Image charge and solvent reorganisation at an electrode: limits and scaling

PROBLEM
A hydrated Cu²⁺ ion in water takes up one electron from a copper electrode and becomes Cu⁺. The centre of the ion is d = 0.6 nm from the metal surface and the temperature is T = 298 K. Find the outer-sphere reorganisation energy λ, its limits in each parameter with the leading corrections, and the crossovers.

Model. The metal is a perfect conductor for both slow and fast changes of charge, with a plane surface at zero potential. The ion is a sphere of radius a, the same in both charge states, with its charge spread uniformly over its surface and with d ≥ a. The solvent is a uniform linear dielectric that fills the half-space, the interior of the sphere included. Its relative permittivity is ε_s when all polarisation responds and ε_op when the fast electronic part alone responds, with 1 ≤ ε_op < ε_s. Inner-shell vibrations and ionic screening are left out.

Assumed parameters of the model are a = 0.35 nm, ε_op = 1.8 and ε_s = 80. All energies below are those of this model.

PART 1. Dimensional analysis [3 marks]
The energy λ can depend on k = e²/(4πε₀), a, d, ε_op and ε_s. Since k is an energy times a length, the four dimensional quantities λ, k, a and d contain two independent dimensions and form two groups:

λa/k = F(d/a, ε_op, ε_s).

If a and d are both doubled, λ is therefore halved, whatever the form of F.

PART 2. The function F [6 marks]
Step 1: potential of the ion. The metal is replaced by an image sphere of opposite charge, whose centre is 2d from that of the ion. For charge q, the ion's own contribution to its surface potential is q/(4πε₀εa). The image potential is harmonic inside the ion's sphere, so its mean over the surface equals its value at the centre, −q/(4πε₀ε·2d). The mean surface potential is thus qS(ε), with

S(ε) = [1/(4πε₀ε)] [1/a − 1/(2d)].

Step 2: slow charging. Write S_s = S(ε_s) and S_op = S(ε_op). Adding Δq while all polarisation follows costs

W₁ = qΔq S_s + (Δq)² S_s/2.

Step 3: fast discharging. Now Δq is removed while the slow polarisation stays frozen. The potential starts at (q + Δq)S_s and falls by S_op per unit of charge removed, so

W₂ = −Δq(q + Δq)S_s + (Δq)² S_op/2.

The ion has its initial charge again, but the slow polarisation is that of the final state. The work spent is the reorganisation energy:

λ = W₁ + W₂ = (Δq)² (S_op − S_s)/2.

The initial charge q has cancelled. The step from Cu²⁺ to Cu⁺ therefore enters through (Δq)² = e², and not through the difference 2² − 1² = 3. With γ = 1/ε_op − 1/ε_s,

λ = [e²γ/(8πε₀)] [1/a − 1/(2d)].

Check by force. The image attracts the ion with the force q²/[4πε₀ε(2z)²] at distance z. Integrated from d to infinity, this gives an energy reduction q²/(16πε₀εd), which is the image term of q²S(ε)/2.

PART 3. Scaled form and numbers [4 marks]
Define x = ε_op/ε_s and y = a/(2d). Then

λ = [e²/(8πε₀ε_op a)] (1 − x)(1 − y), with 0 < x < 1 and 0 < y ≤ 1/2.

The factor 1 − x carries the finite static permittivity, and 1 − y carries the image. Far from the metal, y → 0 and λ tends to the isolated-ion value λ_∞ = e²γ/(8πε₀a).

For the model:
γ = 0.543
x = 0.0225
y = 0.292
λ_∞ = 1.12 eV
λ = 0.791 eV
λ_∞ − λ = 0.326 eV

The image lowers the reorganisation energy by 29.2 % of the isolated-ion value.

PART 4. Distance d at fixed a [6 marks]
Large d. The expansion in a/d stops after its first correction:

λ/λ_∞ = 1 − a/(2d).

The constant λ_∞ is accurate to one tenth of itself when d ≥ 5a.

Small d. The smallest distance is contact, d = a, where λ = λ_∞/2. With d = a(1 + u) and u ≪ 1,

λ/λ_∞ = 1/2 + u/2 − u²/2 + …

The linear form (1 + u)/2 exceeds the full result by u²/[2(1 + u)]. This excess is below one tenth for u < (1 + √21)/10 = 0.558, that is, for d < 1.56 a.

Crossover. The linear contact form reaches the far value 1 at u = 1, so the two asymptotes meet at d = 2a = 0.700 nm. There λ = 3λ_∞/4, midway between contact and infinity.

d/a | d (nm) | λ/λ_∞ | λ (eV)
1 | 0.35 | 0.500 | 0.559
1.71 | 0.6 | 0.708 | 0.791
2 | 0.700 | 0.750 | 0.838
5 | 1.75 | 0.900 | 1.01
10 | 3.50 | 0.950 | 1.06

The ion at 0.6 nm has d/a = 1.71. It lies between the two windows of one-tenth accuracy, so neither the constant λ_∞ nor the linear contact form meets that tolerance, and the full factor 1 − y is needed.

The plot below shows λ/λ_∞ against d/a, a curve that is the same for every a and every pair of permittivities, together with the linear contact form up to d = 2a and the constant far value beyond. The full result lies furthest below these asymptotes where they meet, and the model ion at d/a = 1.71 is close to that corner.

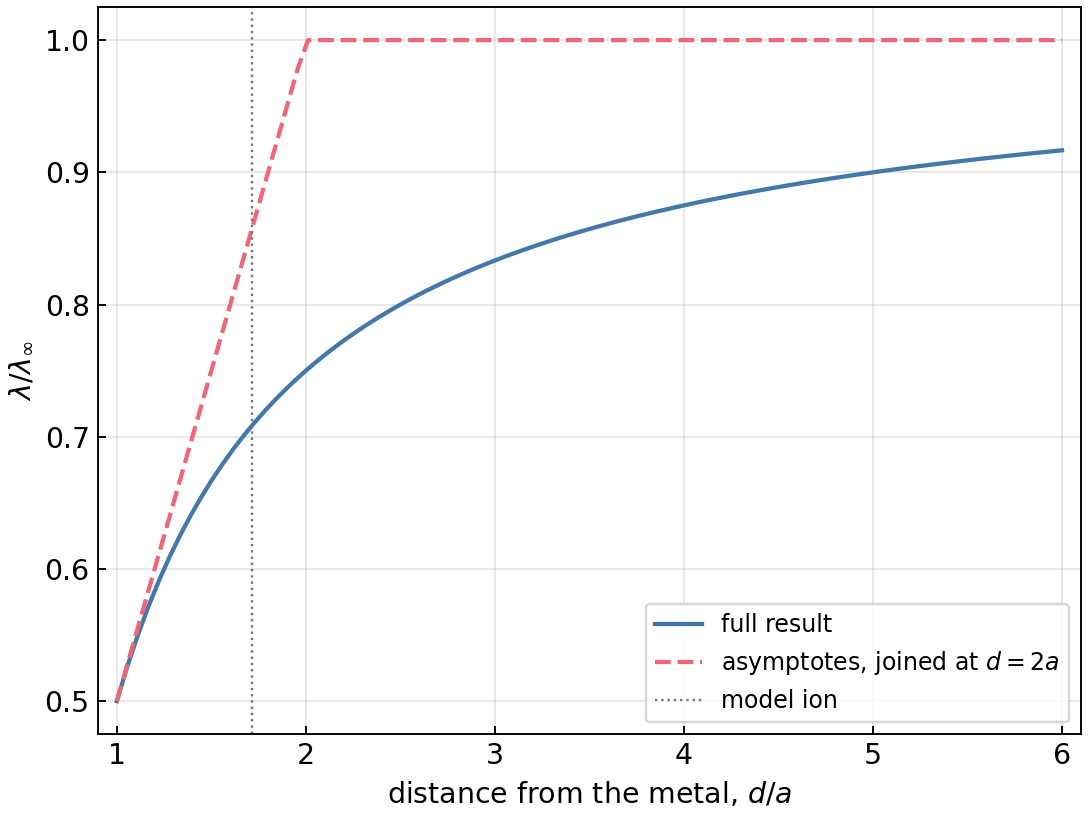

PART 5. Radius a at fixed d [4 marks]
Small a. The leading term grows as 1/a, and the correction does not depend on a:

λ = e²γ/(8πε₀a) − e²γ/(16πε₀d).

A smaller ion thus has a larger λ but the same absolute image reduction.

Large a. The upper bound is a = d. With a = d(1 − v) and v ≪ 1,

λ = [e²γ/(8πε₀d)] (1/2 + v + v² + …).

Crossover. The local exponents are

∂ln λ/∂ln a = −1/(1 − y),
∂ln λ/∂ln d = y/(1 − y).

Their sum is −1, as Part 1 requires. The exponent of a runs from −1 for a small ion to −2 at contact, while that of d runs from 0 to 1. Both are midway at y = 1/3, that is, at a = 2d/3 or d = 3a/2. This criterion marks the midpoint in slope, whereas d = 2a marks the midpoint in value. The model ion lies between the two, with exponents −1.41 for a and 0.412 for d.

PART 6. Permittivities [5 marks]
Large ε_s at fixed ε_op. Here γ = (1/ε_op)(1 − ε_op/ε_s), so λ saturates and the relative correction is −x.

Small ε_s. The lower limit is ε_s → ε_op. With δ = ε_s − ε_op ≪ ε_op,

γ = δ/ε_op² − δ²/ε_op³ + …

The reorganisation energy vanishes linearly because no slow polarisation remains. The line δ/ε_op² meets the saturated value 1/ε_op at δ = ε_op. The crossover is ε_s = 2ε_op = 3.60, where λ has half its saturated value. The model solvent, with ε_s = 80, lies on the saturated side.

Small ε_op. The lower limit is ε_op = 1. With ε_op = 1 + η and η ≪ 1,

γ = 1 − 1/ε_s − η + η² − …

The first correction is as large as the leading term at η = 1 − 1/ε_s, or ε_op = 2 − 1/ε_s = 1.99. At ε_op = 1.8 the first-order form gives γ = 0.188 instead of 0.543, so the full reciprocal has to be kept.

Large ε_op. The upper limit is ε_op → ε_s. At fixed ε_s and with δ = ε_s − ε_op ≪ ε_s,

γ = δ/ε_s² + δ²/ε_s³ + …

Which correction is larger? The image correction y equals the static-permittivity correction x at

d_x = aε_s/(2ε_op) = 7.78 nm.

Closer to the metal than d_x the image correction is the larger one, and this holds at 0.6 nm.

PART 7. Thermal crossover [6 marks]
Let the slow polarisation be the one that belongs to the charge q + ξΔq. Replacing Δq by ξΔq in Part 2 gives the free energy λξ² in the initial state. In the final state it is λ(1 − ξ)², for zero reaction free energy. The curves cross at ξ = 1/2, so the barrier is λ/4 = 0.198 eV. The image has lowered it by (λ_∞ − λ)/4 = 81.5 meV.

The Boltzmann factor of the barrier is therefore multiplied by

B = exp[(λ_∞ − λ)/(4k_BT)] = exp(d_T/d), with d_T = e²γ/(64πε₀k_BT).

The length d_T does not contain a. For the model it is 1.90 nm.

Large d, d ≫ d_T: B = 1 + d_T/d + d_T²/(2d²) + …
Small d, d ≪ d_T: ln B = d_T/d ≫ 1, as far as d ≥ a permits.
Crossover, d = d_T: the barrier shift equals k_BT and B = e.

At fixed d and fixed permittivities, d_T ∝ 1/T. High temperature therefore leads to the first regime and low temperature to the second, with the crossover at T = e²γ/(64πε₀k_Bd).

At 0.6 nm the ion is inside d_T, and B = 23.9. At contact B would be 230. These factors compare the barrier with and without the image term at the same electronic coupling.

RESULT [1 mark]
λ = [e²/(8πε₀)] (1/ε_op − 1/ε_s) [1/a − 1/(2d)] for d ≥ a. The model ion at 0.6 nm has λ = 0.791 eV, against 1.12 eV for the isolated ion.

Crossovers:
d = 3a/2 = 0.525 nm: midpoint of the exponents
d = 2a = 0.700 nm: midpoint of the value
d = d_T = 1.90 nm: barrier shift equal to k_BT
d = d_x = 7.78 nm: image and static-permittivity corrections equal
ε_s = 2ε_op = 3.60: half the saturated solvent factor